PULL-RATE LIMIT OF A LONG SILICON CRYSTAL BEHIND A HEAT SHIELD

A growing crystal must carry away the latent heat released at its interface. The heat leaves through the side surface by radiation, so the surroundings seen by that surface set a ceiling on the pull rate. This guide derives the ceiling, first for a temperature that is uniform over each cross-section and then without that restriction. At each line marked PREDICT, cover what follows and write down your own next step.

1. PREMISES AND CONVENTIONS

The crystal is a circular cylinder of radius R. The coordinate z points upward along its axis, with z = 0 at the interface; r is the distance from the axis. In the frame of the interface the crystal moves upward at the pull rate v > 0, and the temperature field T is steady.

(a) The interface is flat and lies at the melting temperature T_m.

(b) The side loses heat by radiation alone. The crystal is opaque and grey with constant emissivity ε, and shields and hot-zone parts act together as surroundings of one effective temperature T_e, with 0 < T_e < T_m. The net loss per unit side area is

s(T) = εσ(T⁴ − T_e⁴),

where σ is the Stefan–Boltzmann constant.

(c) The crystal is long: far above the interface T tends to T_e, and all heat fluxes tend to zero fast enough for the integrals below to converge.

(d) The thermal conductivity is k(T) = k_m T_m/T, where k_m is its value at T_m.

(e) The melt delivers a mean heat flux q_melt ≥ 0 to the interface.

The solid has density ρ_s and specific heat c, both constant and positive. L is the latent heat per unit mass. The symbol q denotes the upward conductive flux in the crystal, q = −k ∂T/∂z, which is positive when heat flows away from the interface.

2. ONE DIMENSION: THE HEAT BALANCE OF A SLICE

Assume for now that T depends on z alone, and drop the heat carried by the moving crystal. Section 5 removes both assumptions.

PREDICT: Take a slice between z and z + dz. Which two heat flows must balance?

Heat enters through the lower face at the rate πR² q(z) and leaves through the upper face at the rate πR² q(z + dz). The difference escapes through the side, whose area is 2πR dz:

πR² [q(z) − q(z + dz)] = 2πR s dz.

Dividing by πR² dz and letting dz tend to zero gives

dq/dz = −2s/R.   (1)

The loss s depends on T, while the derivative is taken along z. Solving for the whole profile T(z) would be one way forward, but the flux at z = 0 can be found without it.

PREDICT: By what factor should equation (1) be multiplied so that both sides become total derivatives?

Multiply by 2q. The left side becomes d(q²)/dz. On the right side, insert q = −k dT/dz:

d(q²)/dz = −4sq/R = (4/R) s(T) k(T) dT/dz.   (2)

The right side is now the z-derivative of a function of T. Integrate from z = 0, where T = T_m, to the far end, where T = T_e and q = 0:

0 − q(0)² = (4/R) ∫ s k dT, taken from T_m to T_e.

Reversing the limits removes the minus sign. Write q₀ for the flux found in this way, and J for the integral:

q₀² = 4J/R,   J = ∫ s(T) k(T) dT from T_e to T_m.   (3)

Both s and k are positive between the limits, so J is positive and q₀ is its positive root.

3. INSERTING THE CONDUCTIVITY

PREDICT: With k = k_m T_m/T, which term of the integrand will produce a logarithm?

Insert both laws:

J = εσ k_m T_m ∫ (T⁴ − T_e⁴)/T dT = εσ k_m T_m ∫ (T³ − T_e⁴/T) dT.

The first term integrates to T⁴/4. The second contains 1/T and gives the logarithm. Between T_e and T_m the integral equals

B = (T_m⁴ − T_e⁴)/4 − T_e⁴ ln(T_m/T_e).   (4)

Equation (3) therefore becomes

q₀² = (4σε k_m T_m/R) B.   (5)

The units agree. σT⁴ is a flux, and k_m T_m/R is a flux as well, so their product is the square of a flux.

4. A CHECK AGAINST A COMPLETE PROFILE

Let T_e tend to zero. The term T_e⁴ ln(T_m/T_e) then vanishes, because the fourth power outweighs the logarithm. What remains is B = T_m⁴/4 and

q₀ = √(σε k_m T_m⁵/R)   for T_e → 0.   (6)

PREDICT: In this limit, how does the local flux q depend on the local temperature T?

Integrate equation (2) from a height z, instead of from the interface, to the far end. The upper limit T_m of the integral is replaced by the local T, while the prefactor k_m T_m stays, since it belongs to the conductivity law. This gives q² = σε k_m T_m T⁴/R, or

q = q₀ (T/T_m)².

Setting this equal to −(k_m T_m/T) dT/dz yields

dT/dz = −q₀ T³/(k_m T_m³).

Separate the variables and use T = T_m at z = 0:

T(z) = T_m / √(1 + 2q₀z/(k_m T_m)).   (7)

Substitution of (7) into equation (1), with s = εσT⁴, satisfies it at every z. The slope at z = 0 is −q₀/k_m, which returns the flux (6). The factor 4 in equation (3) is thereby confirmed from a full solution.

5. THE WHOLE CYLINDER

A side that radiates must be supplied with heat from the interior, so T varies with r as well. The moving crystal also carries heat upward. Both effects can be included without solving for the temperature field.

Define the heat-flow potential

u(T) = ∫ k(T′) dT′ from T_e to T = k_m T_m ln(T/T_e).

Its gradient is ∇u = k∇T, so the conductive flux vector is −∇u. Subscripts z and r on u and T denote partial derivatives; in this notation q = −u_z. The steady heat balance in the crystal is

∇²u = ρ_s c v T_z.   (8)

The left side is the heat conducted into a unit volume per unit time. The right side is the heat that the motion carries out of it. At the side, u_r = −s(T).

PREDICT: In one dimension the useful multiplier was proportional to the vertical flux. What should multiply ∇²u here?

Use u_z. The product rule gives

∇·(u_z ∇u) = u_z ∇²u + ∇u·∇u_z = u_z ∇²u + ½ ∂(|∇u|²)/∂z.   (9)

Integrate (9) over the crystal and treat each part in turn.

Left side. The divergence theorem turns it into a surface integral. On the side the outward normal derivative of u is u_r; on the interface it is −u_z, because the outward normal points downward. The far end contributes nothing. The result is

∫_side u_z u_r dS − ∫_interface u_z² dA.

Last term on the right. Integration over z leaves its value at the lower limit with a minus sign:

−½ ∫_interface |∇u|² dA.

First term on the right. By (8), and since u_z = kT_z, it equals

W = ρ_s c v ∫ k T_z² dV ≥ 0.

PREDICT: The temperature along the side is unknown. Why can the side integral still be evaluated?

On the side, u_z u_r = −s(T) k(T) T_z. Along any vertical line this is the z-derivative of a function of T, so its integral depends on the end temperatures alone. Every such line starts at T_m and ends at T_e, and each contributes J. The circumference is 2πR, hence

∫_side u_z u_r dS = 2πR J.

On the interface T is uniform, so ∇u has no component along it and |∇u|² = u_z² = q². Collecting the parts:

2πR J − ∫ q² dA = W − ½ ∫ q² dA.

Solve for the integral of q² and divide by the area πR². With angle brackets for the mean over the interface,

⟨q²⟩ = 4J/R − 2W/(πR²) = q₀² − 2W/(πR²).   (10)

Without the transport term W, the one-dimensional q₀ is the root-mean-square interface flux of the full cylinder. Radial temperature differences do not alter this statement. The transport term lowers the mean square.

The rim needs a separate look, because the isothermal interface requires u_r = 0 there while the side requires u_r = −s(T_m). Let x = R − r, let δ be the distance from the rim, and let φ be the angle measured from the interface. The leading part of the solution near the rim is

u − u(T_m) ≈ (2s(T_m)/π) [z ln(δ/R) + xφ].   (11)

This function satisfies the plane Laplace equation. It vanishes on the interface, where z = 0 and φ = 0. Its x-derivative is 2s(T_m)φ/π, which equals s(T_m) on the side, where φ = π/2; since x runs opposite to r, this is the required u_r = −s(T_m). The gradient grows as ln δ. If the rim is cut out by a small surface of radius δ, the surface terms there scale as δ(ln δ)², which tends to zero with δ. Equation (10) therefore stands.

6. FROM FLUX TO PULL RATE

PREDICT: Equation (10) fixes a mean square, while the release of latent heat involves a plain mean. Which inequality connects them?

The mean of (q − ⟨q⟩)² cannot be negative. Expanding it gives ⟨q²⟩ − ⟨q⟩² ≥ 0, so

⟨q⟩ ≤ √⟨q²⟩ ≤ q₀.   (12)

Now balance heat at the interface. A mass ρ_s v solidifies per unit area and time and releases ρ_s L v. The melt adds q_melt. The crystal removes the sum:

⟨q⟩ = ρ_s L v + q_melt.

Since q_melt ≥ 0, the released latent heat cannot exceed ⟨q⟩. Together with (12) this gives

v ≤ v_max,   v_max = q₀/(ρ_s L).   (13)

In full,

v_max = (1/(ρ_s L)) √{(4σε k_m T_m/R) [(T_m⁴ − T_e⁴)/4 − T_e⁴ ln(T_m/T_e)]}.   (14)

PREDICT: Can the full cylinder reach this limit?

It cannot. By (11), q = −u_z grows logarithmically toward the rim, so q is not uniform and ⟨q⟩ is strictly smaller than √⟨q²⟩. For v > 0 the transport term W is positive as well, because T must fall from T_m to T_e along z. The value v_max is reached in the one-dimensional model of section 2 with q_melt = 0. For the full cylinder under premises (a) to (e) it is an upper bound that is not attained.

7. WHAT THE SHIELD CHANGES

In this model a shield acts through T_e.

PREDICT: If T_e is lowered, both terms of B that contain T_e change. Does B rise or fall?

Differentiate (4) at fixed T_m. The first term gives −T_e³. The logarithmic term gives −4T_e³ ln(T_m/T_e) + T_e³. The cubic terms cancel:

dB/dT_e = −4T_e³ ln(T_m/T_e) < 0.   (15)

Lower effective surroundings therefore raise B, and with it the limit.

PREDICT: How does the limit vanish as T_e approaches T_m: as the square root of T_m − T_e, linearly, or quadratically?

Put T_e = T_m(1 − x), where x is now a small fraction, and expand to second order. The first part of B/T_m⁴ is x − 3x²/2. The logarithmic part is (1 − x)⁴ ln(1 − x) = −x + 7x²/2. The linear terms cancel, leaving B = 2T_m⁴x² = 2T_m²(T_m − T_e)² to leading order. Equation (5) then gives

q₀ ≈ (T_m − T_e) √(8σε k_m T_m³/R)   for T_e → T_m.   (16)

The limit vanishes linearly.

For two hot zones that differ in T_e alone, the common factors in (14) cancel:

v_max,2/v_max,1 = √(B₂/B₁).   (17)

This ratio depends on T_m and the two effective temperatures. The radius, emissivity, conductivity k_m, density and latent heat have dropped out.

8. NUMERICAL ILLUSTRATION: A CRYSTAL OF 200 MM DIAMETER

Take a model silicon crystal of diameter 200 mm in an open hot zone with surroundings at T_e = 1400 K. Its material parameters are assumed:

T_m = 1690 K
k_m = 20 W/(m K)
ε = 0.5
ρ_s = 2300 kg/m³
L = 1800 J/g

PREDICT: Which radius enters (14), and which quantity should be computed first?

The radius is half the diameter, R = 100 mm. Compute B first, since it contains all the dependence on the surroundings. Equation (4) gives

B = 3.56 × 10¹¹ K⁴.

Equation (5) then gives the limiting flux

q₀ = 117 kW/m².

Divided by k_m, this corresponds to a temperature gradient of 5.84 K/mm at the interface. Division of q₀ by ρ_s L gives the pull-rate limit

v_max = 1.69 mm per minute.

Now place a shield around the same model crystal, and let the assumed effective temperature behind it be 1000 K.

PREDICT: Which of the quantities above must be recomputed?

B changes, and q₀ and v_max change with it. The new values are

B = 1.26 × 10¹² K⁴,
q₀ = 220 kW/m²,
v_max = 3.19 mm per minute.

By (17), the shield multiplies the pull-rate limit of this model crystal by √(B₂/B₁) = 1.89.

The plot below shows the limiting flux q₀, to which v_max is proportional, against T_e for this crystal, with R = 100 mm and the material parameters above held fixed. Lowering T_e raises the limit steeply when the surroundings are close to T_m, but the gain shrinks as they become colder. The curve levels off toward the value 280 kW/m² given by (6), which no shield can exceed in this model.

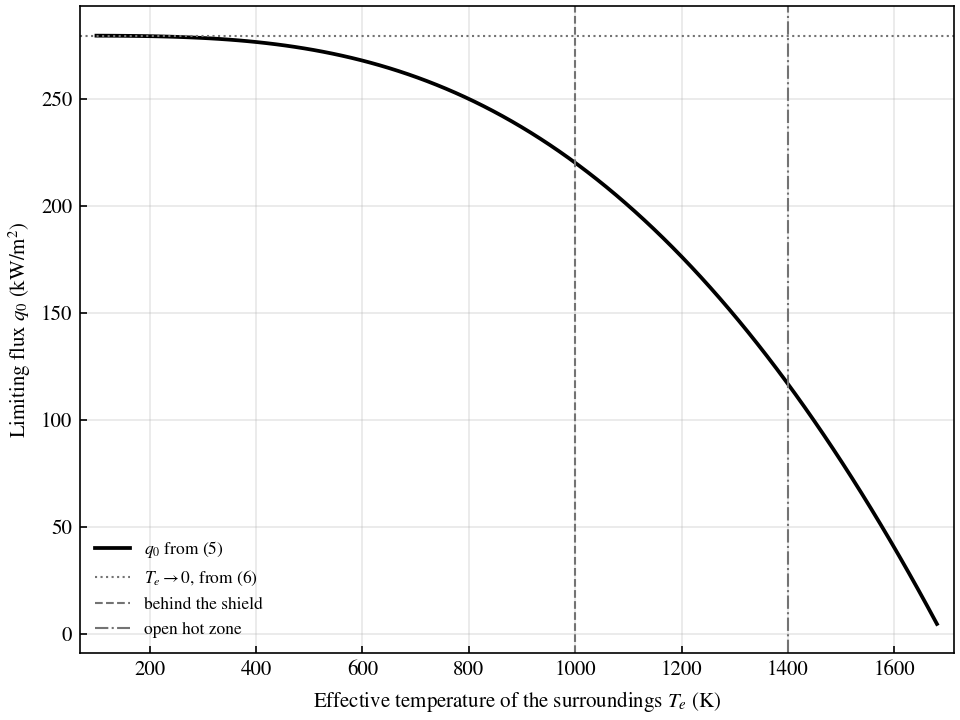

